# Tunnelling-front model of logarithmic charge loss: detrapping from a cycled tunnel oxide

## Problem

Program and erase cycling has left electrons trapped in the tunnel SiO$_2$ of a floating-gate cell. During storage the electrons tunnel from the traps into the silicon. Derive

1. the emission time of a trap as a function of its position,
2. the depth to which the traps have emptied at time $t$,
3. the detrapping current,
4. the drift of the threshold voltage per decade of time,
5. the effect of temperature on this drift,

and evaluate the results for a model cell.

## Premises and conventions

**Geometry.** The stack is planar and all layers have equal area. From the silicon to the control gate it consists of

- a trap-free strip of tunnel oxide, thickness $s$, permittivity $\varepsilon_s$;
- the trap-bearing part of the tunnel oxide, thickness $t_T$, permittivity $\varepsilon_T$;
- the floating gate, a conductor;
- the interpoly dielectric, thickness $t_b$, permittivity $\varepsilon_b$.

Permittivities are absolute. The coordinate $x$ starts at the boundary between the strip and the trap-bearing part and increases towards the floating gate. The silicon surface is therefore at $x=-s$ and the lower face of the floating gate at $x=t_T$. Charges and currents are taken per unit area, and $q>0$ is the elementary charge.

**Traps.** A filled trap carries the charge $-q$ and an empty one is neutral. All traps have the same energy depth. At $t=0$ the density of trapped electrons is $n_t$ for $0<x<d$ and zero elsewhere, with $d\le t_T$.

**Emission.** An electron leaves its trap by elastic tunnelling into an empty state of the silicon. The rate is an attempt rate $1/\tau_0$ times the WKB exponential. Recapture, hopping between traps and emission into the floating gate are left out. The last omission is checked in the illustration.

**Barrier.** The oxide field is left out of the tunnelling exponent, so that the barrier height is constant within each layer.

**Threshold.** The threshold is reached at a fixed surface potential of the silicon and a fixed displacement $D_s$ at its surface, counted positive when it points into the silicon. The floating-gate charge $Q_F$ and all charge at the silicon surface other than that of the silicon itself stay constant during storage.

**Time window.** The times considered satisfy $\tau(0)\ll t\ll\tau(d)$, where $\tau(x)$ is the emission time found in part 1.

## 1. Emission time

Let $E_T$ be the height of the barrier above the trap level in the trap-bearing oxide and $m_T$ the tunnelling mass there. At constant energy the wave function decays with the constant

$$\kappa=\frac{\sqrt{2m_TE_T}}{\hbar}.$$

The strip has a decay constant $\kappa_s$ of the same form, with its own barrier and mass. An electron at $x$ crosses the distance $x$ in the trap-bearing oxide and then the strip. The WKB exponential is

$$P(x)=\exp\left[-2\int_{-s}^{0}\kappa_s\,dx'-2\int_0^x\kappa\,dx'\right]=e^{-2\kappa_s s-2\kappa x}.$$

The factor 2 arises because the probability is the square of the amplitude. The emission rate is $1/\tau(x)=P(x)/\tau_0$, hence

$$\boxed{\tau(x)=\tau_0\,e^{2\kappa_s s}\,e^{2\kappa x}=\tau(0)\,e^{2\kappa x}},\qquad \tau(0)=\tau_0e^{2\kappa_s s}.$$

## 2. Occupancy and position of the front

Without recapture the density $n(x,t)$ of trapped electrons obeys

$$\frac{\partial n}{\partial t}=-\frac{n}{\tau(x)},\qquad n(x,0)=n_t\quad(0<x<d),$$

with the solution $n=n_t\,e^{-t/\tau(x)}$.

Define the front $x_f(t)$ as the position at which the emission time equals the elapsed time, $\tau(x_f)=t$. Taking the logarithm of $\tau(0)e^{2\kappa x_f}=t$ gives

$$\boxed{x_f(t)=\frac{1}{2\kappa}\ln\frac{t}{\tau(0)}}.$$

The ratio of elapsed time to emission time can now be written as

$$u(x)\equiv\frac{t}{\tau(x)}=e^{2\kappa(x_f-x)},$$

so that

$$n(x,t)=n_t\exp\left[-e^{-2\kappa(x-x_f)}\right].$$

Time enters through $x_f$ alone. Within the filled region the profile therefore keeps its shape and moves towards the floating gate.

The width of the front follows from two occupancies. The occupancy is $1/10$ where $u=\ln 10$ and $9/10$ where $u=\ln(10/9)$. Since $x-x_f=-\ln u/(2\kappa)$, the two positions differ by

$$\Delta x_{\rm front}=\frac{1}{2\kappa}\ln\frac{\ln 10}{\ln(10/9)}.$$

The numerator of this width is 3.08, so the transition extends over about three times the length $1/(2\kappa)$. The sharp-front picture replaces this transition by a step: traps at $x<x_f$ are empty, and those at $x_f<x<d$ are filled.

## 3. Detrapping current

Each electron emitted carries the charge $q$ in magnitude to the silicon. The magnitude of the current density is

$$J(t)=q\int_0^d\frac{n(x,t)}{\tau(x)}\,dx=\frac{q n_t}{t}\int_0^d u\,e^{-u}\,dx.$$

From $u=e^{2\kappa(x_f-x)}$ follows $du=-2\kappa u\,dx$, that is, $u\,dx=-du/(2\kappa)$. Therefore

$$J(t)=\frac{q n_t}{2\kappa t}\int_{u(d)}^{u(0)}e^{-u}\,du=\frac{q n_t}{2\kappa t}\left[e^{-t/\tau(d)}-e^{-t/\tau(0)}\right].$$

In the time window $\tau(0)\ll t\ll\tau(d)$ the first exponential tends to 1 and the second to 0:

$$\boxed{J(t)=\frac{q n_t}{2\kappa t}}.$$

The sharp front gives the same current. It sweeps over $n_t\,dx_f$ electrons in the time $dt$, and $dx_f/dt=1/(2\kappa t)$.

## 4. Threshold drift

### Weight of a trapped electron

Let $D(x)$ be the displacement counted positive towards the silicon. With this sign, Gauss's law reads $dD/dx=-\rho$, where the charge density is $\rho=-qn$. Integration from the strip, where $D=D_s$, gives

$$D(x)=D_s+q\int_0^x n(x')\,dx'.$$

The charge $Q_F$ of the floating gate changes the displacement once more. In the interpoly dielectric

$$D_b=D_s+q\int_0^{t_T}n(x')\,dx'-Q_F.$$

There is no field inside the floating gate, so no voltage drops across it. With the surface potential and the work-function terms collected in the constant $V_0$, the control-gate voltage at threshold is

$$V_T=V_0+\frac{sD_s}{\varepsilon_s}+\frac{1}{\varepsilon_T}\int_0^{t_T}D(x)\,dx+\frac{t_bD_b}{\varepsilon_b}.$$

Exchanging the order of integration in the double integral gives

$$\int_0^{t_T}dx\int_0^x n(x')\,dx'=\int_0^{t_T}(t_T-x')\,n(x')\,dx',$$

because an electron at $x'$ contributes to $D$ at every $x$ between $x'$ and $t_T$. All terms without $n$ are constant by the premises. Hence

$$V_T(t)=\text{const}+q\int_0^{d}n(x,t)\,w(x)\,dx,\qquad w(x)=\frac{t_b}{\varepsilon_b}+\frac{t_T-x}{\varepsilon_T}.$$

Trapped electrons raise $V_T$, and the weight $w$ is larger the closer the electron lies to the silicon. The strip thickness $s$ does not occur in $w$. It acts on the drift through $\tau(0)$.

### Slope for the sharp front

With the traps empty up to $x_f$,

$$V_T(t)=\text{const}+q n_t\int_{x_f(t)}^{d}w(x)\,dx.$$

Time enters at the lower limit, so

$$\frac{dV_T}{dt}=-q n_t\,w(x_f)\,\frac{dx_f}{dt}=-\frac{q n_t}{2\kappa t}\,w(x_f).$$

Since $d\log_{10}t=dt/(t\ln 10)$, the slope per decade is $\ln 10\;t\,dV_T/dt$:

$$\boxed{\frac{dV_T}{d\log_{10}t}=-\ln 10\;\frac{q n_t}{2\kappa}\left[\frac{t_b}{\varepsilon_b}+\frac{t_T-x_f}{\varepsilon_T}\right]}.$$

The threshold voltage falls. Per decade the front advances by $\ln 10/(2\kappa)$, so the magnitude of the slope decreases by the constant amount $q n_t(\ln 10)^2/(4\kappa^2\varepsilon_T)$ per decade. The drift is strictly linear in $\log_{10}t$ in the limit in which this amount vanishes against the slope itself.

The same algebra covers a charge-trap cell under the corresponding premises. The strip is then the tunnel oxide, the trap-bearing layer is the nitride, and the floating gate is absent, which corresponds to $Q_F=0$.

### Correction for the finite width of the front

The full occupancy gives

$$t\frac{dV_T}{dt}=-q n_t\int_0^d u\,e^{-u}\,w(x)\,dx=-\frac{q n_t}{2\kappa}\int_{u(d)}^{u(0)}e^{-u}\,w\,du.$$

With $x=x_f-\ln u/(2\kappa)$ the weight becomes

$$w=w(x_f)+\frac{\ln u}{2\kappa\varepsilon_T}.$$

In the time window the limits go to 0 and $\infty$. The two integrals needed are

$$\int_0^\infty e^{-u}\,du=1,\qquad \int_0^\infty e^{-u}\ln u\,du=-\gamma,$$

where $\gamma$ is Euler's constant, 0.577. Thus

$$\frac{dV_T}{d\log_{10}t}=-\ln 10\;\frac{q n_t}{2\kappa}\left[\frac{t_b}{\varepsilon_b}+\frac{1}{\varepsilon_T}\left(t_T-x_f-\frac{\gamma}{2\kappa}\right)\right].$$

The mean position of the electrons being emitted lies $\gamma/(2\kappa)$ beyond $x_f$. The sharp-front result follows when this length is dropped against the other terms in the bracket.

### Change between two times

Let $x_1=x_f(t_1)$ and $x_2=x_f(t_2)$. The weight is linear in $x$, so its integral is the interval times the weight at the midpoint:

$$V_T(t_2)-V_T(t_1)=-q n_t(x_2-x_1)\left[\frac{t_b}{\varepsilon_b}+\frac{1}{\varepsilon_T}\left(t_T-\frac{x_1+x_2}{2}\right)\right],$$

$$x_2-x_1=\frac{1}{2\kappa}\ln\frac{t_2}{t_1}.$$

The number of electrons lost per area, $n_t(x_2-x_1)$, depends on the ratio of the two times and not on $\tau_0$.

## 5. Effect of temperature

Elastic tunnelling through a fixed barrier contains no thermal activation factor. If $\tau_0$, the barriers, the masses, the thicknesses, the permittivities and $n_t$ do not depend on temperature, neither does the drift.

Now let a change of temperature multiply $\tau_0$ by a factor $g$, with all other parameters fixed. Then $\tau(0)$ is multiplied by $g$ as well, and the front at a given time moves from $x_f$ to $x_f-\ln g/(2\kappa)$. The current $q n_t/(2\kappa t)$ does not contain $\tau_0$ and stays the same. The slope changes by the relative amount

$$\frac{w\left(x_f-\ln g/(2\kappa)\right)}{w(x_f)}-1=\frac{\ln g}{2\kappa\,\varepsilon_T\,w(x_f)}.$$

The factor $g$ enters through its logarithm, which makes the temperature dependence of the slope weak when $\ln g/(2\kappa)$ is small compared with $\varepsilon_Tw(x_f)$.

## 6. Numerical illustration

The cell is a model system. All parameters in the following table are assumed.

| Assumed parameter | Value |
|---|---|
| Trap-free strip $s$ | 1 nm |
| Trap-bearing oxide $t_T$ | 8 nm |
| Depth of the filled region $d$ | 3.5 nm |
| Interpoly dielectric $t_b$ | 12 nm |
| Relative permittivity of the tunnel oxide | 4 |
| Relative permittivity of the interpoly dielectric | 5 |
| Density of trapped electrons $n_t$ | 3 × 10¹⁸ cm$^{-3}$ |
| Barrier above the trap level $E_T$ | 2.5 eV |
| Tunnelling mass $m_T$ in free-electron masses | 0.5 |
| Attempt time $\tau_0$ | 10⁻¹³ s |

The strip and the trap-bearing part are the same oxide, so $\kappa_s=\kappa$ and $\varepsilon_s=\varepsilon_T$. The storage interval runs from $t_1=$ 100 s to $t_2=$ 10⁶ s.

**Decay constant and time scale.** The formula of part 1 gives $2\kappa=$ 11.5 nm$^{-1}$. The emission time at the edge of the trap-bearing oxide is $\tau(0)=$ 9.44 × 10⁻⁹ s. The front is 0.269 nm wide between the occupancies $1/10$ and $9/10$.

How does the trapped charge in the model cell empty during storage? The occupancy $n/n_t=e^{-t/\tau(x)}$ is plotted across the filled region at $t=$ 100 s, 10⁴ s and 10⁶ s, with all other parameters fixed at the values of the table. The profile keeps its shape and moves towards the floating gate by equal steps for equal ratios of time, and each curve crosses the line $1/e$ at its front position $x_f$.

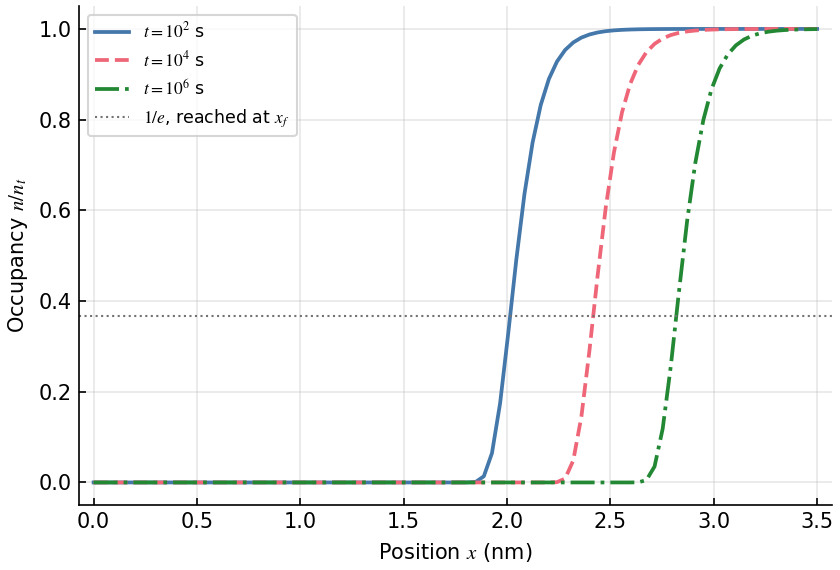

**Check of the time window.** At the start, $\tau(0)/t_1=$ 9.44 × 10⁻¹¹. At the end, $t_2/\tau(d)=$ 4.09 × 10⁻⁴. Both ratios are below one thousandth, as the time window requires.

**Check of emission into the floating gate.** With the same $\tau_0$ and $\kappa$, a trap at $x$ would emit into the floating gate in the time $\tau_F(x)=\tau_0e^{2\kappa(t_T-x)}$. This time is shortest at $x=d$. By $t_2$ this path would lower the occupancy of any trap by a fraction of at most $1-e^{-t_2/\tau_F(d)}<t_2/\tau_F(d)=$ 4.09 × 10⁻⁴. This is also below one thousandth, so the path may be left out here.

**Front, current and slope.** The boxed formulas give:

| $t$ (s) | $x_f$ (nm) | $J$ (A/cm$^2$) | $dV_T/d\log_{10}t$ (mV per decade) |
|---|---|---|---|
| 100 | 2.01 | 4.20 × 10⁻¹¹ | −42.5 |
| 10⁴ | 2.42 | 4.20 × 10⁻¹³ | −41.4 |
| 10⁶ | 2.82 | 4.20 × 10⁻¹⁵ | −40.3 |

The current falls by the factor $t_2/t_1$ over the interval, while the magnitude of the slope falls by 5.16 %.

**Total drift.** Between $t_1$ and $t_2$ the front advances by 0.804 nm and releases 2.41 × 10¹¹ electrons per cm$^2$. The sharp-front formula gives

$V_T(t_2)-V_T(t_1)=$ −166 mV.

Numerical integration over the full occupancy $n_t e^{-t/\tau(x)}$ gives −165 mV. The two values agree to better than one per cent.

**Temperature.** If a change of temperature made $\tau_0$ longer by the factor 10, the magnitude of the slope at $t=$ 10⁴ s would rise by 1.32 %. In this model cell the threshold voltage therefore drifts by −41.4 mV per decade at that time, and a tenfold change of the attempt time alters this drift by less than two per cent.